# Power-law field-effect mobility from exponential tail states: notes on the missing steps

**Conventions.** The channel carries holes, $q>0$, and gate and drain voltages are magnitudes. $E$ is the energy above the valence-band edge, into the gap, and $\zeta$ is the Fermi level on that scale. The band bending $\psi$ is positive when it brings holes: $\zeta=\zeta_0-q\psi$, so $\psi$ is minus the electrostatic potential. The tail holds $N_t$ states per volume,

$$g(E)=\frac{N_t}{kT_t}\,e^{-E/kT_t},\qquad \theta=\frac{T}{T_t}<1,\qquad m=\frac{T_t}{T}.$$

Free holes obey Boltzmann statistics, $p=N_v e^{-\zeta/kT}$, and have a constant mobility $\mu_0$. The trapped holes are taken as the whole space charge.

## Note 1. Where the sine comes from

**Problem.** Find the trapped hole density $p_t$ at temperature $T$, and bound the error made by extending the energy integral to infinity both ways.

**Solution.** A tail state holds a hole with probability $1/(1+e^{(\zeta-E)/kT})$. With $u=(E-\zeta)/kT$,

$$p_t=N_t\,e^{-\zeta/kT_t}\;\theta\int\frac{e^{-\theta u}}{1+e^{-u}}\,du .$$

Over the whole line, $w=e^{-u}$ turns the integral into $\int_0^\infty w^{\theta-1}/(1+w)\,dw=\pi/\sin\pi\theta$, which converges for $0<\theta<1$. Hence

$$p_t=A\,N_t\,e^{-\zeta/kT_t}\propto e^{q\psi/kT_t},\qquad A=\frac{\pi\theta}{\sin\pi\theta}.$$

The true limits are $E=0$ and $E=E_g$. Below the first the integrand is less than $e^{(1-\theta)u}$, and above the second it is less than $e^{-\theta u}$. The relative excess of the formula is therefore less than

$$\frac{\sin\pi\theta}{\pi}\left[\frac{e^{-(1-\theta)\zeta/kT}}{1-\theta}+\frac{e^{-(E_g-\zeta)/kT_t}}{\theta}\right].$$

The factor $A$ does not depend on $\psi$, so it changes prefactors and leaves exponents alone.

## Note 2. From trapped to free density

**Problem.** Express $p$ through $p_t$ at the same point.

**Solution.** Note 1 gives $e^{-\zeta/kT}=(e^{-\zeta/kT_t})^{m}=(p_t/AN_t)^m$. Thus

$$p=N_v\left(\frac{p_t}{A N_t}\right)^{m}.$$

Since $m>1$, the free density rises faster than the trapped one.

## Note 3. Why the thick film has exponent $2m-1$

**Problem.** A half-infinite film of permittivity $\varepsilon_s$ carries an induced charge $Q$ per area. The field vanishes deep inside. Find the free sheet density $P$.

**Solution.** With $x$ measured from the gate insulator, Poisson's equation reads $\psi''=qp_t/\varepsilon_s$. Multiplying by $\psi'$ and integrating from the depth, where $p_t$ and $\psi'$ vanish, gives

$$\psi'^2=\frac{2kT_t\,p_t}{\varepsilon_s}.$$

Because $p_t'=(q/kT_t)\,p_t\psi'$ and $\psi'<0$, the quantity $p_t^{-1/2}$ grows linearly in $x$:

$$p_t=\frac{p_{ts}}{(1+x/\lambda)^2},\qquad \lambda=\sqrt{\frac{2\varepsilon_s kT_t}{q^2p_{ts}}} .$$

Integration gives $Q=qp_{ts}\lambda$, so

$$p_{ts}=\frac{Q^2}{2\varepsilon_s kT_t},\qquad \lambda=\frac{2\varepsilon_s kT_t}{qQ}.$$

Half of the charge lies within $x<\lambda$, which makes $\lambda$ a measure of the layer thickness. By Note 2 the free density falls as $(1+x/\lambda)^{-2m}$, and

$$P=\frac{p_s\lambda}{2m-1},\qquad p_s=N_v\left(\frac{p_{ts}}{AN_t}\right)^m .$$

Here $p_s\propto Q^{2m}$ and $\lambda\propto Q^{-1}$. Their product gives $P\propto Q^{2m-1}$: the missing power is the shrinking of the layer.

## Note 4. Two different steps to mobility and current

**Problem.** Find the field-effect mobility at small drain voltage $V_D$, and the saturation current, for a channel of width $W$ and length $\ell$. Take $Q=CV_{GT}$ with insulator capacitance $C$ per area.

**Solution.** At small $V_D$ the current is $I=(W/\ell)\mu_0qPV_D$. The definition $\mu_{FE}=(\ell/WCV_D)\,dI/dV_G$ then gives

$$\mu_{FE}=\mu_0\,q\frac{dP}{dQ}=\mu_0(2m-1)\frac{qP}{Q}=\mu_0\frac{p_s}{p_{ts}}\propto V_{GT}^{\,2m-2}.$$

The differentiation supplies the factor $2m-1$, which cancels the one in $P$. What remains is the ratio of free to trapped density at the surface.

In the gradual-channel approximation the local charge is $C(V_{GT}-V)$, where $V$ is the channel voltage. Saturation sets in when this charge vanishes at the drain:

$$I_{sat}=\frac{W}{\ell}\mu_0q\int_0^{V_{GT}}P\,dV=\frac{W}{\ell}\mu_0\,\frac{qP(CV_{GT})\,V_{GT}}{2m}\propto V_{GT}^{\,2m}.$$

Setting $Q=CV_{GT}$ leaves out the change of surface band bending $\psi_s$. Since $p_{ts}\propto Q^2$, one has $d\psi_s/dQ=2kT_t/(qQ)$. At the source, the omitted term relative to the retained $1/C$ is $2kT_t/(qV_{GT})$.

## Note 5. What a finite thickness does

**Problem.** The film has thickness $d$ and zero field at its back face. Find the local exponent $s=d\ln P/d\ln Q$ and its two limits.

**Solution.** Let $y$ be the distance from the back face and $p_b$ the trapped density there. Poisson's equation is solved by

$$p_t=\frac{p_b}{\cos^2\kappa y},\qquad \kappa^2=\frac{q^2p_b}{2\varepsilon_s kT_t}.$$

Integrating the charge and writing $z=\kappa d$ gives

$$z\tan z=\frac{d}{\lambda},\qquad 0<z<\frac{\pi}{2},$$

with $\lambda=2\varepsilon_skT_t/(qQ)$ as in Note 3. The free density at the back varies as $p_b^m\propto z^{2m}$, so

$$P\propto z^{2m-1}J(z),\qquad J(z)=\int_0^z\frac{dt}{\cos^{2m}t},$$

$$s=\frac{2m-1+z\,\cos^{-2m}z\,/J(z)}{1+z/(\sin z\cos z)} .$$

For $d\gg\lambda$, $z\to\pi/2$ and $s\to2m-1$. For $d\ll\lambda$, $J\to z$ and $s\to m$. In the thin limit the density is uniform, $p_t=Q/qd$, and

$$P=d\,N_v\left(\frac{Q}{q\,d\,A N_t}\right)^m,\qquad \mu_{FE}\propto V_{GT}^{\,m-1},\qquad I_{sat}\propto V_{GT}^{\,m+1}.$$

Toward the drain $Q$ falls and $\lambda$ grows. A film that is thin at the source is therefore thin along the whole channel.

## Note 6. A p-type SnO film

**Problem.** A p-type SnO film has $kT_t=$ 50 meV at 300 K. Give the exponents, test the premises at $V_{GT}=$ 2 V, and find the local exponent for three thicknesses.

**Solution.** The temperatures give $\theta=$ 0.517, $m=$ 1.93 and $A=$ 1.63. The exponents follow without further parameters:

| film | $P$ against $Q$ | $\mu_{FE}$ against $V_{GT}$ | $I_{sat}$ against $V_{GT}$ |
|---|---|---|---|
| $d\gg\lambda$ | 2.87 | 1.87 | 3.87 |
| $d\ll\lambda$ | 1.93 | 0.934 | 2.93 |

Doubling $V_{GT}$ multiplies the mobility by 3.65 in the thick limit and by 1.91 in the thin one.

The remaining numbers belong to a model with assumed parameters: film permittivity 15 $\varepsilon_0$, $N_t=$ 10²⁰ cm⁻³, $N_v=$ 10¹⁹ cm⁻³, and a gate insulator of thickness 100 nm and permittivity 10 $\varepsilon_0$. The induced density is $Q/q=$ 1.11 × 10¹² cm⁻², and Note 3 gives $\lambda=$ 7.50 nm and $p_{ts}=$ 1.47 × 10¹⁸ cm⁻³.

The premises are tested for the thick film at its surface:

- Note 1 places the Fermi level at $\zeta=kT_t\ln(AN_t/p_{ts})=$ 235 meV, which is 9.10 $kT$.
- With the compiled SnO gap of 0.7 eV (Waroquiers 2013) as upper limit, the tail integral falls short of $\pi/\sin\pi\theta$ by a fraction 0.0082, within the bound 0.0082 of Note 1.
- The ratio of free to trapped sheet density is 2.6 × 10⁻⁴, so the tail holds most of the charge.
- The mobility ratio is $\mu_{FE}/\mu_0=p_s/p_{ts}=$ 7.6 × 10⁻⁴.
- The band-bending term left out in Note 4 is 0.050 of the retained one at the source.

For assumed thicknesses of 2, 10 and 100 nm, solving $z\tan z=d/\lambda$ gives:

| $d$ (nm) | $d/\lambda$ | $z$ | $s$ |
|---|---|---|---|
| 2 | 0.267 | 0.495 | 1.94 |
| 10 | 1.33 | 0.951 | 2.11 |
| 100 | 13.3 | 1.46 | 2.80 |

All three exponents lie between $m$ and $2m-1$ and rise with thickness.

The local exponent climbs smoothly from $m$ to $2m-1$ as the film thickens, and at $d=\lambda$ it is still much nearer the thin limit. The plot shows $s$ against $d$ at $T=$ 300 K, $kT_t=$ 50 meV and $V_{GT}=$ 2 V, with the film permittivity held at 15 $\varepsilon_0$ and the gate insulator at 100 nm and 10 $\varepsilon_0$.

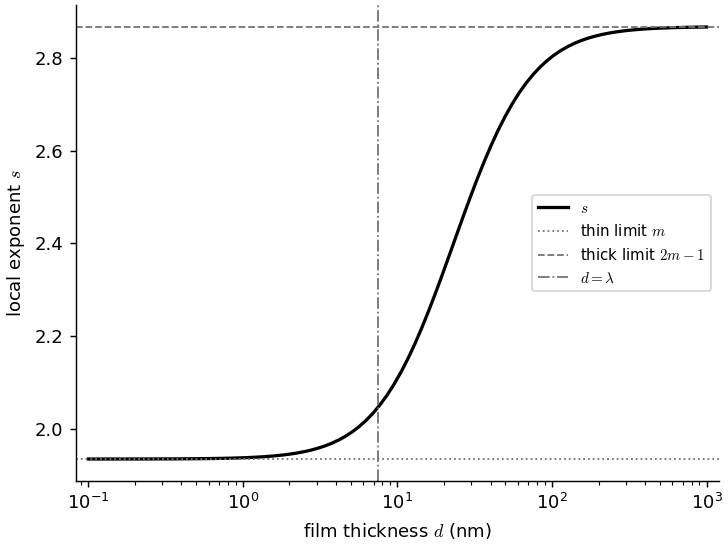

For the thickest film the condition $d>\lambda$ fails near the drain, where the local charge is below $Q\lambda/d$. In the power-law integral of Note 4 that stretch contributes the fraction $(\lambda/d)^{2m}=$ 4.5 × 10⁻⁵.